NF₃ retained, nitrogen permeating: margin comments on the recovery–purity law

The law

A mixture of a fast gas A and a slow gas B flows along a membrane with vacuum on its far side. What crosses the membrane is the permeate, and what remains is the retentate. Here A is N₂ and B is NF₃, on a model membrane assumed to pass nitrogen faster. For plug flow and constant permeances Q_A > Q_B, the retained fractions R_A and R_B of the two gases obey

R_A = R_B^a, with selectivity a = Q_A/Q_B,  (1)

and the molar ratio r of A to B in the retentate follows from its feed value r₀ as

r = r₀ R_B^(a−1).  (2)

The question

A module is sized to deliver NF₃ of a stated purity. In which direction, and by how much, do its recovery and purity move when the purity target is raised, the membrane is made tighter to NF₃, the feed pressure drifts, the feed is diluted, the vacuum is spoiled, or the feed side is stirred? Each change starts from the same reference case and is answered first by reasoning, then by calculation.

On the premises

The state is steady and isothermal, and the gases are ideal and do not react. Plug flow means that the feed-side composition is uniform across the channel, up to the membrane surface, and that there is no diffusion or mixing along the channel. The permeance of a gas is its molar flux per unit difference of its partial pressure across the membrane, taken to be independent of pressure, composition and position. Vacuum means that the permeate pressure is set to zero. The feed-side pressure p is uniform. Changes 4, 6 and 7 each relax one of these premises.

Let n_A and n_B be the molar flows on the feed side after the gas has passed a membrane area S. A subscript 0 marks the feed, whose total flow is F = n_A₀ + n_B₀. Then R_A = n_A/n_A₀, R_B = n_B/n_B₀ and r = n_A/n_B. The NF₃ mole fraction is x = 1/(1 + r). At the outlet, x is called the purity and R_B, written R for short, the recovery.

On why the law is a power

Each gas leaves an element of area at a rate set by its own partial pressure:

dn_A/dS = −Q_A p n_A/(n_A + n_B),
dn_B/dS = −Q_B p n_B/(n_A + n_B).  (3)

The two equations are coupled through the factor p/(n_A + n_B), which is the same in both. Dividing each by its own flow, and then one by the other, removes that factor and leaves d ln n_A = a d ln n_B. Whenever the stream loses a small fraction of its NF₃, it thus loses a times that fraction of its nitrogen, whatever its composition. Integration from the inlet gives ln R_A = a ln R_B, which is (1).

On the exponent a − 1

The ratio changes as r/r₀ = R_A/R_B, so one power of R_B cancels and (2) follows. Define the enrichment E = r₀/r and the logarithmic loss L = −ln R. Then (2) reads

L = ln E/(a − 1),  R = E^(−1/(a−1)).  (4)

Feed composition, purity and selectivity therefore fix the recovery, with no reference to pressure, flow or area. As the product approaches pure NF₃, E grows without bound and the recovery tends to zero.

On the area, which the law does not contain

To predict the response of a module of given size, a second relation is needed. Divide each equation in (3) by its permeance and add. The mole fractions sum to 1, so the sum integrates to

pS = (n_A₀ − n_A)/Q_A + (n_B₀ − n_B)/Q_B.  (5)

With (1), the dimensionless area θ = Q_A pS/F becomes

θ = (1 − x₀)(1 − R^a) + a x₀(1 − R).  (6)

Its slope is given by

R dθ/dR = −aφ,  φ = (1 − x₀)R^a + x₀R = x₀R/x,  (7)

where φ is the retentate flow as a fraction of the feed flow. The slope is negative, so (6) has one root R for each θ between 0 and θ_max = 1 − x₀ + a x₀. At θ_max the whole feed has permeated.

A question of response must now say what is held fixed. At fixed purity, (4) gives the recovery and (6) the area that has to be installed. At fixed area, (6) gives the recovery and (2) the purity that results.

The reference case

The feed is 10 mmol/s at 400 kPa and contains 2 % NF₃. The required purity is 90 %. The assumed permeances are Q_A = 2 × 10⁻⁸ and Q_B = 10⁻⁹ mol/(m² s Pa), so a = 20. All numerical results below belong to this model membrane.

The ratio must fall from r₀ = 49 to r = 0.111, an enrichment E = 441. Equation (4) gives L = 0.320 and R = 72.6 %, while the retained fraction of nitrogen is 0.165 %. The retentate is φ = 1.61 % of the feed. Equation (6) gives θ = 1.088, compared with θ_max = 1.38, and the area is S = 1.360 m².

Change 1. The purity target is raised to 99 %

Reasoning. A purer product needs a larger enrichment, so the recovery falls and the area grows. By (4), multiplying E by a factor k adds ln k/(a − 1) to L, whatever the starting point. Here k = 11, and to first order in that addition the recovery falls by 12.6 % of its value. For the area, (3) gives dS = n_B dL/(x Q_B p). Putting x = 1 and holding n_B at its reference outlet value predicts an extra 0.046 m².

Calculation. Equation (4) gives R = 64.0 %, a fall by 11.9 % of the reference value. Equation (6) gives an extra area of 0.045 m². Each further multiplication of E by k multiplies the recovery by the same factor, 0.881.

Change 2. The NF₃ permeance is halved, at fixed purity

Reasoning. The selectivity doubles while E stays the same, so L is multiplied by (a − 1)/(2a − 1). This factor is below 1/2 and tends to 1/2 at large a. Halving L means taking the square root of R, so the recovery should rise to more than √R = 85.2 %. In (6) the first term hardly moves, because nearly all the nitrogen has to be removed in either case. In the second term, a doubles while 1 − R roughly halves. The area should therefore stay nearly the same.

Calculation. With a = 40, the recovery is 85.5 % and the area is 1.367 m², which is 0.52 % above the reference. Doubling Q_A instead of halving Q_B gives the same a, and hence the same R and θ. Since S = θF/(Q_A p), it does so with half of this area, 0.684 m².

Change 3. The NF₃ permeance is halved, at fixed area

Reasoning. Two effects now compete. More NF₃ is retained, which raises the purity. The retained NF₃ also lowers the partial pressure of nitrogen, so more nitrogen is retained, which lowers the purity. To weigh them, put u = −ln R_A = aL and write (6) as

θ = (1 − x₀)(1 − e^(−u)) + a x₀(1 − e^(−u/a)).

The left side does not contain Q_B and stays fixed. The partial derivatives of the right side are φ with respect to u and x₀R(e^L − 1 − L) with respect to a. With φ = x₀R/x this gives

du/da = −x(e^L − 1 − L).

The bracket is positive for L > 0, so u falls as a rises, and more nitrogen indeed stays behind. Then L = u/a falls to less than half, and the recovery again exceeds √R. The enrichment is ln E = u(1 − 1/a), so its response is

σ = d ln E/d ln a = L − (a − 1) x (e^L − 1 − L).  (8)

Along the module, x rises with L, and (e^L − 1 − L)/L rises from zero without bound. Hence σ is positive for a small module and changes sign once as the module is made larger. For the reference feed and selectivity, the root of (8) lies at a purity of 48.7 %. The reference case is beyond it, with σ = −0.659, so the more selective membrane should deliver a less pure product. To first order in Q_B, the step is d ln a = −dQ_B/Q_B = 1/2. It changes ln E by σ/2 and predicts a purity of 86.6 %.

Calculation. Solving (6) at the reference θ with the doubled selectivity gives R = 86.2 %. Equation (2) then gives a purity of 87.1 %, below the target. The small addition of area found in Change 2 is what restores it.

Change 4. The feed pressure drifts by 1 %, at fixed area and feed flow

Reasoning. Pressure is absent from (2), so the outlet moves along the same recovery–purity curve. Pressure enters through θ, which is proportional to it. From (7) and (2),

d ln R/d ln p = −θ/(aφ),
d ln r/d ln p = −(a − 1)θ/(aφ).  (9)

A higher pressure therefore lowers the recovery and raises the purity. The factor 1/φ appears because the additional permeate has to come out of the retentate, which is a small part of the feed. In the reference case the two derivatives are −3.37 and −64.1. Extrapolating ln R and ln r linearly in the pressure predicts, for the rise, a recovery of 70.2 % and a purity of 94.5 %. For the fall it predicts 75.1 % and 82.6 %.

Calculation. Equations (6) and (2) give a recovery of 70.1 % at a purity of 94.6 % for the rise, and 74.9 % at 83.1 % for the fall. A rise of 26.8 % would bring θ to θ_max and leave no retentate. Because θ contains p, S and F as pS/F, multiplying the pressure by a factor has the same effect as multiplying the area by it, or dividing the feed flow by it.

A pressure that varies along the channel cancels from the ratio of the equations (3) just as a uniform one does. Equations (1) and (2) survive, and pS in (5) is replaced by ∫p dS. A pressure that drops linearly with area by 2 % from inlet to outlet therefore gives the same outlet as the uniform fall just calculated.

Change 5. The nitrogen flow is doubled, with the NF₃ flow unchanged

Reasoning at fixed purity. Doubling r₀ doubles E, so the rule of Change 1 applies with k = 2. To first order the recovery falls by ln 2/(a − 1), or 3.65 % of its value. The area responds much more strongly, because all the added nitrogen has to cross the membrane. By (5) that takes an extra n_A₀/(Q_A p), with n_A₀ the reference flow, for a total of 2.59 m². This is a lower bound, since both retentate flows also fall.

Calculation at fixed purity. The recovery is 70.0 %, a fall by 3.58 % of its value, and the area is 2.60 m².

Reasoning at fixed area. Let F, x₀ and θ keep their reference values. Equation (5) now reads

2(1 − x₀)(1 − R^a) + a x₀(1 − R) = θ.  (10)

The first term has doubled at any given R, so the root must move towards R = 1. Dropping the positive second term gives the lower bound R > [1 − θ/(2 − 2x₀)]^(1/a) = 96.0 %. By (5), the module passes less nitrogen than Q_A pS = θF. The retentate thus carries more than (2 − 2x₀ − θ)F of nitrogen and less than x₀F of NF₃, and its purity must lie below x₀/(2 − x₀ − θ) = 2.24 %.

Calculation at fixed area. The root of (10) is R = 96.1 %. Equation (2), with the doubled feed ratio, gives a purity of 2.12 %.

Change 6. The permeate pressure rises to 8 kPa, at fixed purity

Reasoning. Write the permeate pressure as γp, with 0 < γ < 1; here γ = 0.020. The fluxes now depend on the gas behind the membrane, so a further premise is needed. The permeate is taken to leave each element without mixing with that of other elements (cross flow). With y the local N₂ mole fraction of the permeate, the fluxes are

J_A = Q_A p(1 − x − γy),  J_B = Q_B p[x − γ(1 − y)],

and y = J_A/(J_A + J_B). Define the local exponent s = d ln n_A/d ln n_B = J_A/(rJ_B), which takes the place of a. Inserting y = sr/(1 + sr) and x = 1/(1 + r) into the ratio of the fluxes gives

(1 + rs)(a − s) = γ(a − 1)(1 + r)s.  (11)

The left side exceeds the right at s = 1 and falls short of it at s = a. The one positive root of this quadratic therefore lies between 1 and a. Since d ln r = (s − 1) d ln n_B, the logarithmic loss is

L = ∫ dr/[r(s − 1)],  (12)

taken from the outlet value of r up to r₀. With s < a at every point, L exceeds its vacuum value and the recovery falls.

For the size, (11) gives a − s ≈ γa(a − 1)(1 + r)/(1 + ar) to first order in γ. Hence 1/(s − 1) ≈ [1 + γa(1 + r)/(1 + ar)]/(a − 1). The partial fractions (1 + r)/[r(1 + ar)] = 1/r − (a − 1)/(1 + ar) turn (12) into

ΔL ≈ γK,  K = aL − ln[(1 + ar₀)/(1 + ar)],  (13)

with L and r the reference outlet values. Here K = 0.691, which predicts that the recovery falls by 1.38 % of its value.

Calculation. The positive root of (11) is s = [√(b² + 4ar) − b]/(2r), with b = 1 − ar + γ(a − 1)(1 + r). Numerical integration of (12) gives R = 71.5 %, a fall by 1.45 % of its value. Equation (13) also puts a number on the premise of vacuum: to first order, the recovery in this case stays within a relative 1 % of the vacuum result for permeate pressures below 5.8 kPa.

Change 7. The feed side is fully mixed, at fixed recovery

Reasoning. The permeate is again at vacuum, but the whole membrane now faces gas of the outlet composition. The nitrogen-rich gas near the inlet, from which plug flow removes nitrogen at the least cost in NF₃, is no longer present, so the purity should fall. The balances become n_A₀ − n_A = Q_A pS n_A/(n_A + n_B) and likewise for B. Their ratio gives 1/R_A − 1 = a(1/R − 1), which replaces (1), and so

E = R/R_A = 1 + (a − 1)(1 − R).  (14)

In plug flow, E = e^((a−1)L) > 1 + (a − 1)L, and L > 1 − R, so mixing lowers the enrichment at every recovery between 0 and 1. Moreover, (14) keeps E below a. The purity must stay below a/(a + r₀) = 29.0 %, and no choice of area reaches the target.

The purity climbs steeply as recovery is given up in plug flow, while with a mixed feed side it stays far below the target. The curves show purity against recovery for a feed of 2 % NF₃ and a permeate at vacuum, from (2) with a = 20 and a = 40, and from (14) with a = 20. The marked lines cross at the reference case, and halving Q_B moves the recovery at which plug flow meets the target from 72.6 % to 85.5 %.

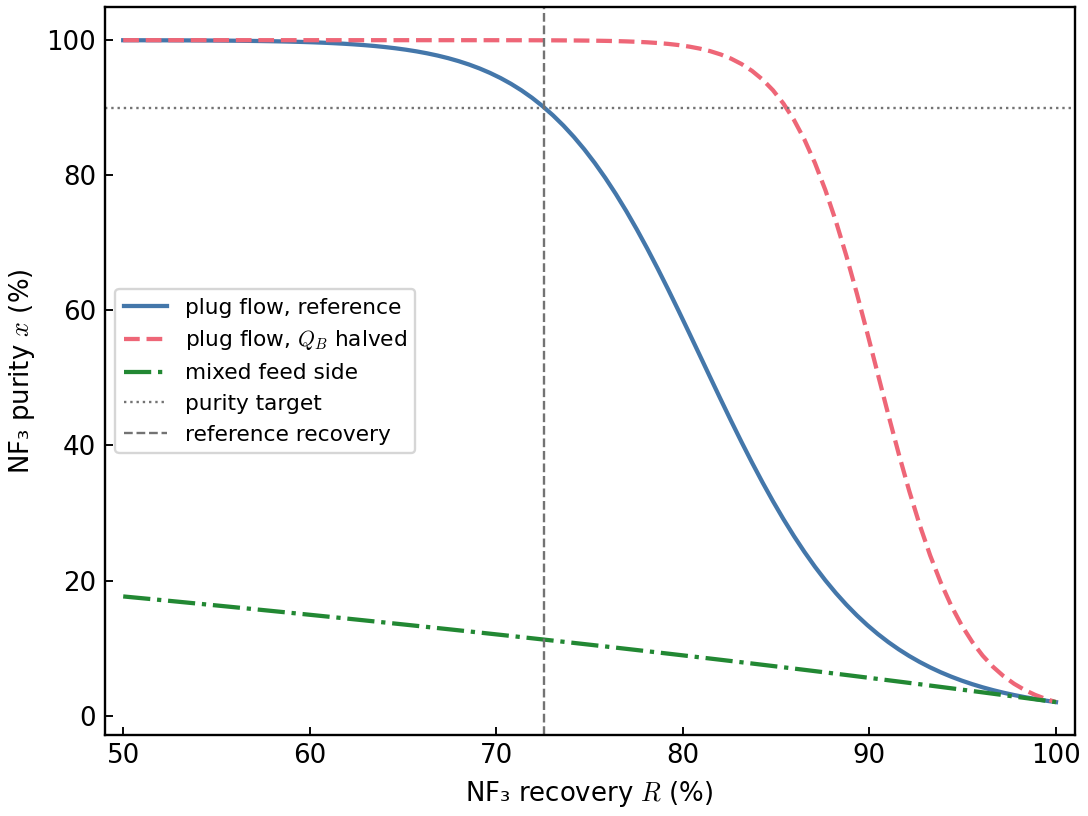

Calculation. At the reference recovery, (14) gives E = 6.21 in place of 441, and the purity is 11.2 %.

On what enters the emission account

In an account drawn around the module, the NF₃ in the permeate counts as lost. With a molecular mass of 71 amu, the feed brings 14.2 mg/s of NF₃ in every case above, and the fraction 1 − R of it is lost.

Case | recovery, % | purity, % | NF₃ lost, mg/s
Reference | 72.6 | 90 | 3.89
1, higher target | 64.0 | 99 | 5.12
2, Q_B halved, fixed purity | 85.5 | 90 | 2.05
3, Q_B halved, fixed area | 86.2 | 87.1 | 1.96
4, pressure up | 70.1 | 94.6 | 4.25
4, pressure down | 74.9 | 83.1 | 3.56
5, N₂ doubled, fixed purity | 70.0 | 90 | 4.26
5, N₂ doubled, fixed area | 96.1 | 2.12 | 0.552
6, permeate pressure | 71.5 | 90 | 4.04
7, mixed feed side | 72.6 | 11.2 | 3.89

The smallest loss in the table belongs to the diluted feed at fixed area, which also has the lowest purity. The same dilution raises the loss when the area is enlarged to hold the purity. The sign of the effect of dilution on the NF₃ loss is thus decided by which of the two, area or purity, is held fixed.